Funk–Hecke theorem for zonal kernels, applied to Landau parameters

1. Premises and conventions

I write n and n′ for unit vectors in three dimensions, dΩ = sin θ dθ dφ for the element of solid angle, and t = n·n′. Orbital angular momentum L is measured in units of ħ, so −L² is the Laplacian on the unit sphere. I take four standard facts as given.

(a) The spherical harmonics Y_lm, with l = 0, 1, 2, … and −l ≤ m ≤ l, form a complete orthonormal set. I use the Condon–Shortley phase. For fixed l they span the eigenspace H_l of L² with eigenvalue l(l+1).

(b) Rotations commute with L² and leave dΩ unchanged.

(c) Y_lm is e^(imφ) (sin θ)^|m| times a polynomial in cos θ. In particular Y_l0 = C_l P_l(cos θ), with C_l = √[(2l+1)/(4π)].

(d) The Legendre polynomials are given by Rodrigues' formula,

P_l(t) = [1/(2^l l!)] (d/dt)^l (t² − 1)^l.   (1)

They obey P_l(1) = 1, the orthogonality relation ∫ P_l P_j dt = 2δ_lj/(2l+1), Legendre's equation (d/dt)[(1 − t²) dP_l/dt] = −l(l+1)P_l, and the recurrence (2l+1)tP_l = (l+1)P_(l+1) + lP_(l−1). Every integral over t runs from −1 to 1.

I call a kernel zonal if it has the form f(n·n′). I allow f to be complex and assume that ∫ |f(t)| dt is finite. The kernel defines the operator

(Kg)(n) = ∫ f(n·n′) g(n′) dΩ′.   (2)

For bounded g this integral converges absolutely: with the polar axis along n, the integral of the modulus is at most 2π sup|g| ∫ |f| dt.

2. The mean of a harmonic over a circle

The kernel is constant on each circle n·n′ = t, so I first average Y_lm over such a circle. I fix n, choose a rotation R that takes the north pole ẑ to n, and put n′ = Rp. If p has polar angles θ and φ, then n·n′ = ẑ·p = cos θ, and φ runs round the circle.

By (b), the function p ↦ Y_lm(Rp) lies in H_l. By (a) it therefore has a finite expansion

Y_lm(Rp) = Σ_m′ c_m′ Y_lm′(p),   −l ≤ m′ ≤ l,

with coefficients independent of p. I extract c_0 in two ways.

First I average over φ. The factor e^(im′φ) removes every term with m′ ≠ 0, which leaves c_0 C_l P_l(cos θ).

Then I set p = ẑ. The factor (sin θ)^|m′| removes the same terms, and P_l(1) = 1 gives Y_lm(n) = c_0 C_l.

Eliminating c_0 C_l between these two results, I obtain

(1/2π) ∫₀^(2π) Y_lm(Rp) dφ = P_l(cos θ) Y_lm(n).   (3)

The right side does not contain R, so the freedom in choosing R has no effect.

3. The theorem

I put g = Y_lm in (2) and substitute n′ = Rp. By (b) the measure becomes dt dφ, with t = cos θ. Since Y_lm is bounded, the integral converges absolutely, and Fubini's theorem lets me integrate over φ first:

(KY_lm)(n) = ∫ dt f(t) ∫₀^(2π) Y_lm(Rp) dφ.

Inserting (3) gives the Funk–Hecke theorem:

∫ f(n·n′) Y_lm(n′) dΩ′ = λ_l Y_lm(n),   λ_l = 2π ∫ f(t) P_l(t) dt.   (4)

It holds for every direction n and every absolutely integrable f. The index m does not enter λ_l, so by linearity K multiplies each function in the (2l+1)-dimensional space H_l by the same number.

4. Recovering the kernel from its eigenvalues

For f = P_l, orthogonality gives λ_l = 4π/(2l+1). As a function of n′, P_l(n·n′) is a rotated multiple of Y_l0 and so lies in H_l. Its expansion coefficients are ∫ P_l(n·n′) Y_lm*(n′) dΩ′, where the star denotes complex conjugation. The conjugate of (4) evaluates them as [4π/(2l+1)] Y_lm*(n), which yields the addition theorem:

P_l(n·n′) = [4π/(2l+1)] Σ_m Y_lm*(n) Y_lm(n′).   (5)

Setting n′ = n shows that Σ_m |Y_lm|² = (2l+1)/(4π). The Cauchy–Schwarz inequality applied to (5) then gives |P_l(t)| ≤ 1.

If f is square-integrable, its Legendre coefficients are [(2l+1)/2] ∫ f P_l dt. Comparing with (4), I find

f(t) = Σ_l [(2l+1)/(4π)] λ_l P_l(t),   (6)

with convergence in the mean square.

5. The exponential kernel

Suppose f has l continuous derivatives on the closed interval. I insert (1) into (4) and integrate by parts l times. The boundary terms vanish because (t² − 1)^l has zeros of order l at t = ±1. The l minus signs turn (t² − 1)^l into (1 − t²)^l, so

λ_l = [2π/(2^l l!)] ∫ (1 − t²)^l (d^l f/dt^l) dt.   (7)

For f = e^(κt) with κ > 0, the derivative is κ^l e^(κt). The exponential series converges uniformly on the interval, so I integrate it term by term. Odd powers drop out by parity, and even powers give Euler's beta integral,

∫ t^(2j) (1 − t²)^l dt = 2^(l+1) l! (2j−1)!!/(2l+2j+1)!!,

with (−1)!! = 1. Using (2j)! = 2^j j! (2j−1)!!, I arrive at

λ_l = 4π κ^l Σ_(j≥0) (κ²/2)^j/[j! (2l+2j+1)!!] = 4π i_l(κ).   (8)

The last step identifies the power series of the modified spherical Bessel function i_l(κ) = √[π/(2κ)] I_(l+1/2)(κ).

6. The diffusion kernel

I denote time by τ and take diffusion on the sphere to obey ∂ρ/∂τ = −DL²ρ, with a constant D > 0 of dimension 1/time. The equation and a unit point source at n′ are both invariant under rotations about n′. I therefore seek a zonal solution G_τ(t), smooth for τ > 0, for which the equation reads

∂G_τ/∂τ = D (∂/∂t)[(1 − t²) ∂G_τ/∂t].

I multiply by 2πP_l and integrate by parts twice. The factor 1 − t² removes the boundary terms, and Legendre's equation gives dλ_l/dτ = −l(l+1)Dλ_l. The point source fixes λ_l(0) = P_l(1) = 1. Hence

λ_l(τ) = exp[−l(l+1)Dτ].   (9)

Equation (6) now constructs G_τ. Since |P_l| ≤ 1, Markov's inequality for polynomials bounds each derivative of P_l by a power of l. For τ > 0 the factor (9) therefore permits termwise differentiation, and each term solves the diffusion equation. The value λ_0 = 1 expresses conservation of probability.

7. Landau parameters as eigenvalues

I consider a normal, isotropic Fermi liquid of spin-1/2 particles at zero temperature, with a spin-rotation-invariant interaction. Its Fermi wave number is k_F and its quasiparticle mass is m*. The density of states per volume at the Fermi energy ε_F, for both spins together, is N_F = m* k_F/(π²ħ²).

With σ = ±1 labelling the spin along a fixed axis, Landau's premise is that changes δν in the occupations shift the quasiparticle energies by

δε_σ(k) = Σ_σ′ ∫ [d³k′/(2π)³] (U^s + σσ′U^a) δν_σ′(k′).

On the Fermi surface, isotropy makes U^s and U^a zonal kernels, which I assume continuous. I define F^c(t) = N_F U^c(t) for c = s, a, and the Landau parameters by F^c(t) = Σ_l F_l^c P_l(t).

I displace the Fermi surface of spin σ in direction n by a small real energy u_σ(n) = u^s(n) + σu^a(n). To first order δν_σ = u_σ δ(ε − ε_F). The radial integral supplies N_F/2 per spin, and the spin sum removes the cross terms:

δε_σ(n) = ∫ (dΩ′/4π) [F^s(t) u^s(n′) + σF^a(t) u^a(n′)].   (10)

Each term has the form (2) with f = F^c/(4π). By (4) and orthogonality, its eigenvalues are

λ_l^c = (1/2) ∫ F^c(t) P_l(t) dt = F_l^c/(2l+1).   (11)

Let Φ be the change per volume of E − ε_F N, where E is the energy and N the particle number. Filling or emptying states up to the displacement u_σ contributes u_σ²/2, and the interaction contributes u_σ δε_σ/2. Both carry the weight (N_F/2) dΩ/(4π). I sum over spins, expand u^c = Σ_lm u_lm^c Y_lm, and use (11) and orthonormality. To second order,

Φ = [N_F/(8π)] Σ_c Σ_lm [1 + F_l^c/(2l+1)] |u_lm^c|².   (12)

This form is positive definite if and only if F_l^c > −(2l+1) for all l and both c. These are Pomeranchuk's conditions. Because (4) is independent of m, one condition covers all 2l+1 distortions of a given l.

8. Numerical illustration: a model electron liquid

I take the electrons of a model degenerately doped semiconductor with one isotropic parabolic valley. The assumed parameters are a density n_e = 10¹⁹ cm⁻³, a band mass m_b = 0.1 times the free-electron mass, and a relative permittivity ε_r = 12. All the numbers below belong to this model.

In SI units, with e the elementary charge, I assume the Thomas–Fermi screened interaction

v(q) = e²/[ε₀ε_r(q² + q_s²)],   q_s² = e²N_0/(ε₀ε_r),

where N_0 = m_b k_F/(π²ħ²) and k_F = (3π²n_e)^(1/3). I hold q_s fixed when the occupations vary and let a neutralising background cancel the direct term. The model is then defined by the Hartree–Fock quasiparticle energy

ε_σ(k) = ħ²k²/(2m_b) − ∫ [d³k′/(2π)³] v(|k − k′|) ν_σ(k′).   (13)

Varying ν gives the interaction −vδ_σσ′ = −v(1 + σσ′)/2. Thus U^s = U^a = −v/2, and I drop the label c. On the Fermi surface q² = 2k_F²(1 − t). With η = q_s²/(2k_F²) and b = 1 + η,

N_0 v = η/(b − t),   F(t) = −(m*/m_b) η/[2(b − t)].   (14)

Since b > 1, this kernel is continuous and (4) applies. The integrals I need are the Legendre functions of the second kind,

Q_l(b) = (1/2) ∫ P_l(t)/(b − t) dt.   (15)

Direct integration gives Q_0 = (1/2) ln[(b+1)/(b−1)]. The recurrence in (d), together with t/(b − t) = b/(b − t) − 1, gives Q_1 = bQ_0 − 1 and, for l ≥ 1,

(l+1)Q_(l+1) = (2l+1)bQ_l − lQ_(l−1).

To find m*, I take the gradient of (13) at the Fermi surface, where it equals (ħ²k_F/m*) n by definition. Integration by parts moves the derivative onto the filled sphere, whose gradient is −n′δ(|k′| − k_F). This leaves

(ħ²k_F/m*) n = (ħ²k_F/m_b) n + [k_F²/(2π)³] ∫ v n′ dΩ′.

The components of n′ lie in H_1, so (4) evaluates the integral as (4πηQ_1/N_0) n. Writing w_l = ηQ_l/2 and using (11), (14) and (15), I obtain

m*/m_b = 1/(1 + w_1),   F_l = −(2l+1) w_l/(1 + w_1).   (16)

The assumed parameters give k_F = 0.667 nm⁻¹, q_s = 0.366 nm⁻¹, η = 0.150 and m*/m_b = 0.962. The first four Landau parameters and eigenvalues are:

l = 0:  F_0 = −0.0962,  λ_0 = −0.0962
l = 1:  F_1 = −0.115,  λ_1 = −0.0383
l = 2:  F_2 = −0.0903,  λ_2 = −0.0181
l = 3:  F_3 = −0.0635,  λ_3 = −0.00907

I check the independence of m without rotating the axes. Let n and n′ have polar angles θ and θ′, and put A = b − cos θ cos θ′, B = sin θ sin θ′ and S = √(A² − B²). The Fourier coefficients of 1/(A − B cos φ) are [B/(A+S)]^|m|/S, so the azimuthal integration in (2) gives

(KY_lm)(n)/Y_lm(n) = −(m*/m_b)(η/4) ∫₀^π [B/(A+S)]^|m| [Y_lm(θ′,0)/Y_lm(θ,0)] (sin θ′/S) dθ′.

For l = 2 and θ = π/3, numerical quadrature gives −0.018058, −0.018058 and −0.018058 for m = 0, 1 and 2. Equation (16) gives F_2/5 = −0.018058.

To settle stability for all l, I apply (7) to f = 1/(b − t):

Q_l = (1/2) ∫ {(1 − t²)/[2(b − t)]}^l dt/(b − t).

Inside the interval, b > 1 puts the quantity in braces between 0 and (1 + t)/2, hence below 1. It follows that 0 < Q_(l+1) < Q_l, so the eigenvalues λ_l are negative and increase with l. The smallest bracket in (12) is therefore 1 + F_0 = 0.904. It is positive, so the model liquid is stable to second order against the Fermi-surface displacements u^s and u^a of every l and m.

The curves of −λ_l against the density n_e never cross, so among l = 0 to 3 the l = 0 distortion is always the softest. I draw them from (16), holding m_b at 0.1 times the free-electron mass and ε_r at 12, and mark the assumed density, where −λ_0 = 0.0962. The top curve rises as the density falls, but over the whole range it stays well below the value 1 at which Pomeranchuk's condition would fail.

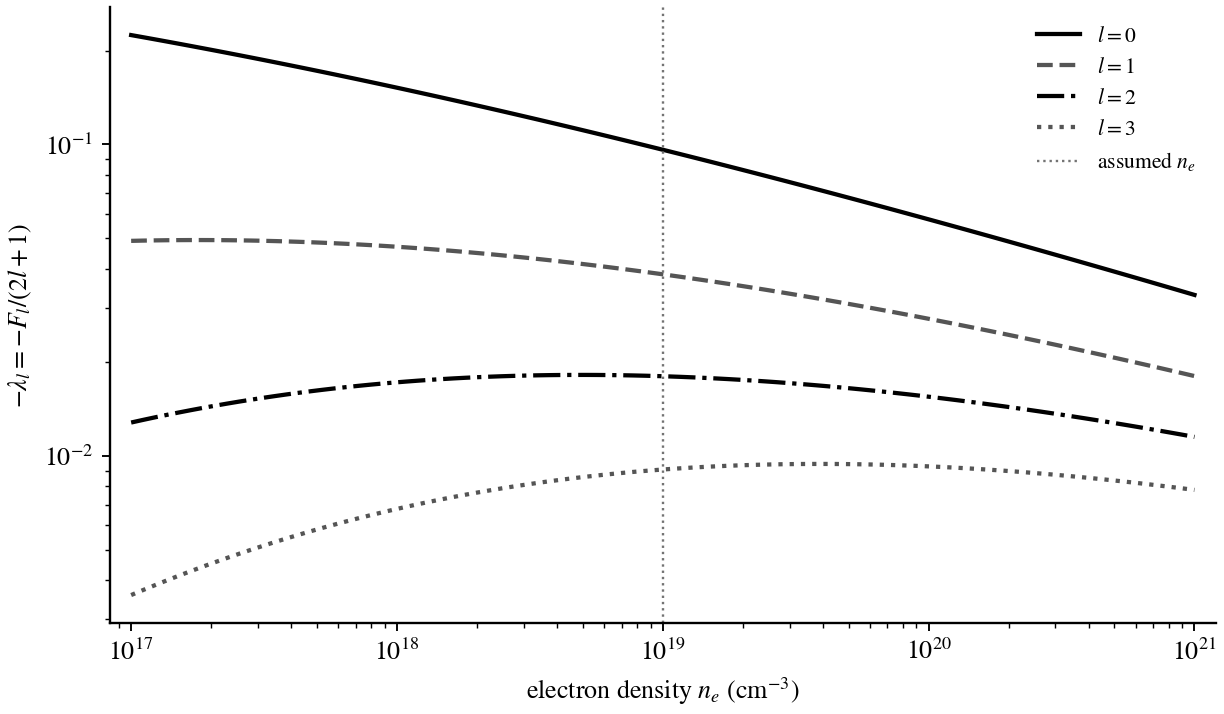

